## Fast neutrals and the dose from a charge-exchanging sheath

A sheath of width $s$ carries positive ions from the plasma edge to the wafer through a total potential drop $V$. Let $z$ be the distance from the plasma edge and $t=z/s$, so that $t=0$ at the edge and $t=1$ at the wafer. The field is prescribed as linear in $z$ and zero at the edge, and the potential drop up to $t$ is therefore $Vt^2$. The premises are:

- Singly charged ions enter at the edge at rest. The ion flux is steady, and the field does not change during a transit.
- Charge exchange has a mean free path $l$ that does not depend on energy. The new ion starts at rest, and the old ion continues as a neutral with its full kinetic energy and direction.
- Ions have no other collisions.
- An arsenic-bearing particle of energy $E$ places its arsenic at depth $R_0E/(eV)$, without straggle. All arriving arsenic is retained.

The ion dose $P$ is the number of ions that reach the wafer per unit area. Secondary electrons are not counted in it. With $\lambda=s/l$ and $u=\sqrt{1-x/R_0}$, the arsenic profile of the ions is

$$
C(x)=\frac{P\lambda}{2R_0u}\,e^{-\lambda(1-u)},\qquad 0<x<R_0,
$$

together with an unscattered dose $Pe^{-\lambda}$ at $x=R_0$.

This result contains a further assumption: the arsenic in the wafer comes from the ions alone. The fast neutrals made by charge exchange are left out. Here that assumption is dropped and the other premises are kept.

### Where the assumption enters

It helps to follow a charge rather than a molecule. At each charge exchange the charge passes to a new ion at the same place, and this ion starts at rest. The charge thus crosses the whole sheath, and its exchanges form a Poisson process with a mean number $\lambda\,dt$ in the interval $dt$.

An ion that started at $a$ and has reached $t$ has the energy

$$
E=eV(t^2-a^2).
$$

The probability that the ion now at $t$ started before $a$ is the probability of no exchange between $a$ and $t$:

$$
\Pr(\text{start before }a)=e^{-\lambda(t-a)},\qquad 0<a<t.
$$

This includes the ions that came from the plasma edge without an exchange.

At the wafer $t=1$, and an ion goes deeper than $x$ if $1-a^2>x/R_0$, that is, if $a<u$. The ion dose deeper than $x$ is therefore

$$
D_{\rm i}(x)=P\,e^{-\lambda(1-u)}.
$$

Since $du/dx=-1/(2R_0u)$, the derivative $-dD_{\rm i}/dx$ is the profile $C(x)$ above. The limit $x\to R_0$ leaves the unscattered dose $Pe^{-\lambda}$.

This calculation uses the last start of each charge and discards every molecule that carried the charge earlier. Each of those molecules left its exchange as a neutral moving toward the wafer. If it contains arsenic, it adds to the profile.

### The neutral contribution

Take a model arsine plasma in which the ions are AsH$_3^+$ and the gas is AsH$_3$. Each ion and each fast neutral then carries one arsenic atom, and the same relation between energy and depth serves for both. Let the fast neutrals reach the wafer without further collisions.

Per arriving ion, $\lambda\,dt$ neutrals are made in $dt$. The neutral dose is the integral over the sheath:

$$
P_{\rm n}=P\int_0^1\lambda\,dt=\lambda P .
$$

For the depth distribution, write $y=x/R_0$. A neutral made at $t$ goes deeper than $x$ if $t^2-a^2>y$. This requires $t>\sqrt y$ and $a<b$, where $b=\sqrt{t^2-y}$. With the probability found above, the neutral dose deeper than $x$ is

$$
D_{\rm n}(x)=P\lambda\int_{\sqrt y}^{1}e^{-\lambda(t-b)}\,dt .
$$

The neutral profile is $N(x)=-dD_{\rm n}/dx$. The lower limit contributes one term. The integrand contributes another, because $\partial b/\partial y=-1/(2b)$:

$$
N(x)=\frac{P\lambda}{2R_0}\left[\frac{e^{-\lambda\sqrt y}}{\sqrt y}
+\lambda\int_{\sqrt y}^{1}\frac{e^{-\lambda(t-b)}}{b}\,dt\right].
$$

The remaining integral is simplified by the variable $q=t-b$. From $t^2-b^2=y$ follows $t+b=y/q$, and hence

$$
t=\frac12\left(\frac yq+q\right),\qquad b=\frac12\left(\frac yq-q\right),\qquad \frac{dt}{b}=-\frac{dq}{q}.
$$

As $t$ runs from $\sqrt y$ to 1, $q$ runs from $\sqrt y$ down to $1-u$. With the exponential integral $E_1(v)=\int_v^\infty e^{-q}\,dq/q$, the correction becomes

$$
\boxed{\,N(x)=\frac{P\lambda}{2R_0}\left\{\frac{e^{-\lambda\sqrt y}}{\sqrt y}
+\lambda\left[E_1\big(\lambda(1-u)\big)-E_1\big(\lambda\sqrt y\big)\right]\right\}\,}
$$

The complete arsenic profile is $C(x)+N(x)$ plus the unscattered ion dose at $R_0$.

### The first order in $\lambda$

At a fixed depth between 0 and $R_0$, the leading terms for small $\lambda$ are

$$
C(x)\simeq\frac{P\lambda}{2R_0\sqrt{1-y}},\qquad
N(x)\simeq\frac{P\lambda}{2R_0\sqrt y}.
$$

They are mirror images about $y=1/2$. A single exchange at $t$ divides the energy $eV$ into $eVt^2$ for the neutral and $eV(1-t^2)$ for the final ion. The omitted neutral profile is thus of the same order in $\lambda$ as the scattered ion profile that was kept.

The two profiles also differ at their ends for any positive $\lambda$. As $x\to0$, $C$ tends to the finite value $P\lambda/(2R_0)$, whereas $N$ grows without bound. As $x\to R_0$, $C$ grows without bound, whereas $N$ tends to $P\lambda e^{-\lambda}/(2R_0)$. Both singularities are integrable.

### An energy check

The field does the work $eV$ on each charge that crosses the sheath. Under the premises, all of this energy reaches the wafer, shared between the final ion and the neutrals made on the way. Depth is proportional to energy, so the sum of the depths of these particles must be $R_0$ per arriving ion.

The mean energy of the ions at $t$, in units of $eV$, is

$$
\varepsilon(t)=\int_0^t(t^2-a^2)\,\lambda e^{-\lambda(t-a)}\,da+t^2e^{-\lambda t}
=\frac{2t}{\lambda}-\frac{2}{\lambda^2}\left(1-e^{-\lambda t}\right).
$$

The ions at the wafer have the mean depth $R_0\,\varepsilon(1)$. The neutrals contribute, per arriving ion, the summed depth

$$
R_0\int_0^1\lambda\,\varepsilon(t)\,dt
=R_0\left[1-\frac2\lambda+\frac{2}{\lambda^2}\left(1-e^{-\lambda}\right)\right]
=R_0\,[1-\varepsilon(1)].
$$

The two contributions add to $R_0$, as required. Since $1+\lambda$ arsenic atoms arrive per ion on average, the mean depth of all the arsenic is

$$
\langle x\rangle=\frac{R_0}{1+\lambda}.
$$

### Size of the correction at 5 Pa and 3 kV

The gas pressure is $p=$ 5 Pa and the sheath voltage is 3 kV. The model uses an assumed gas temperature $T=$ 300 K, an assumed charge-exchange cross-section $\sigma=$ 0.4 nm², an assumed sheath width $s=$ 5 mm and an assumed full-energy depth $R_0=$ 6 nm. The numbers below are results of this model. For an ideal gas,

$$
l=\frac{k_{\rm B}T}{p\sigma},\qquad \lambda=\frac{sp\sigma}{k_{\rm B}T},
$$

which gives $l=$ 2.07 mm and $\lambda=$ 2.41.

The neutral dose is therefore 2.41 times the ion dose, and the total arsenic dose is 3.41 times the ion dose. In this setting the correction exceeds the quantity that it corrects.

The profiles, in units of $P/R_0$, are as follows. The unscattered ion dose at $R_0$, which is 0.0894 $P$, is not part of the table.

| $x/R_0$ | Ions, $CR_0/P$ | Neutrals, $NR_0/P$ | $N/C$ |
|---:|---:|---:|---:|
| 1/10 | 1.12 | 5.57 | 4.95 |
| 1/4 | 1.01 | 2.74 | 2.72 |
| 1/2 | 0.842 | 1.17 | 1.39 |
| 3/4 | 0.722 | 0.503 | 0.697 |
| 9/10 | 0.733 | 0.266 | 0.364 |

The ratio $N/C$ falls from each row to the next. The two profiles are equal at $x=$ 3.76 nm, which is 0.627 $R_0$.

Adding the neutral profile $N(x)$ to the ion profile $C(x)$ gives the sum plotted here with its two parts against $x/R_0$, at fixed $\lambda=$ 2.41; the unscattered ion dose at $R_0$ is not drawn. The neutrals make up most of the sum on the shallow side of the crossing, and the ions on the deep side. Toward the surface the sum rises steeply with $N$, while near $R_0$ it turns upward with $C$.

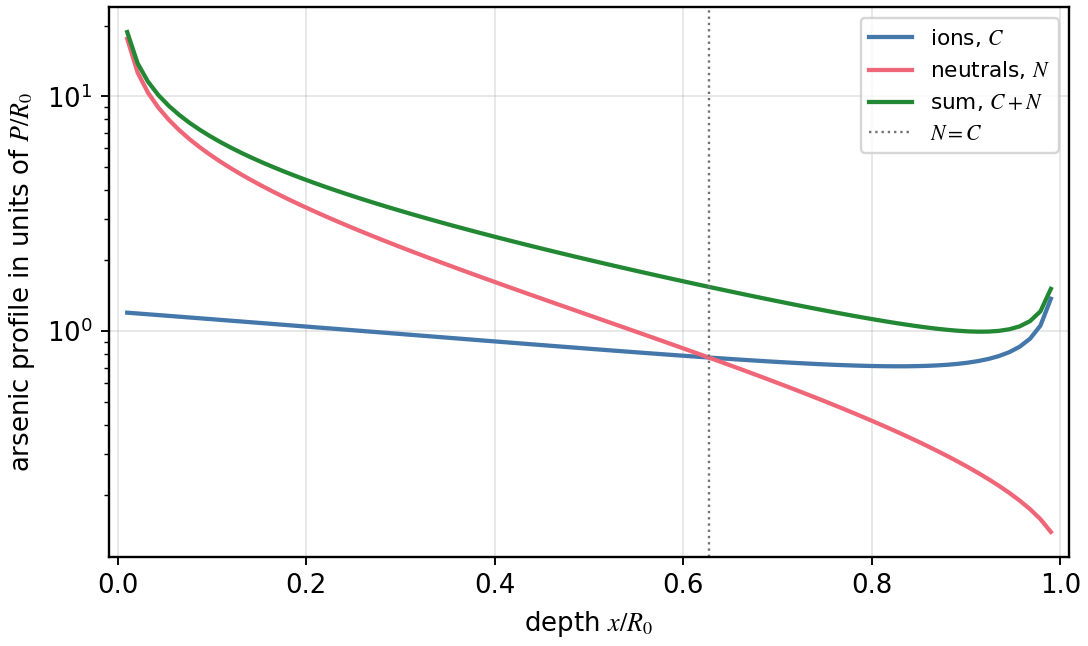

The mean depth of the ions is 3.10 nm. When the neutrals are included, the mean depth of all the arsenic is 1.76 nm. The mean energy of a neutral is 601 eV.

The total includes slow neutrals that stop close to the surface. Their part can be separated with $D_{\rm n}(x)$. Deeper than $R_0/10$, the neutral dose is 1.31 $P$ and the ion dose, including the unscattered part, is 0.883 $P$. The neutral dose remains the larger of the two even if all arsenic shallower than $R_0/10$ is disregarded.

### Consequence for dose control

Suppose that the implant is stopped when the counted ion dose reaches a set value. To obtain a total arsenic dose $D$, the set value must be

$$
P=\frac{D}{1+\lambda}.
$$

For $D=$ 10¹⁵ cm⁻², this is $P=$ 2.93 × 10¹⁴ cm⁻². If the ion count were instead taken to $D$, the arsenic dose would be 3.41 × 10¹⁵ cm⁻².

The pressure also enters the dose at a fixed ion count. With $s$, $T$ and $\sigma$ held constant, $\lambda$ is proportional to $p$, and

$$
\frac{d\ln D}{d\ln p}=\frac{\lambda}{1+\lambda}.
$$

This sensitivity is 0.707 in the model. A small relative change in pressure thus changes the arsenic dose by that fraction of itself, although the ion count is unchanged. In the description with ions alone, the same pressure change alters the shape of the profile through $\lambda$ but leaves its total dose at $P$.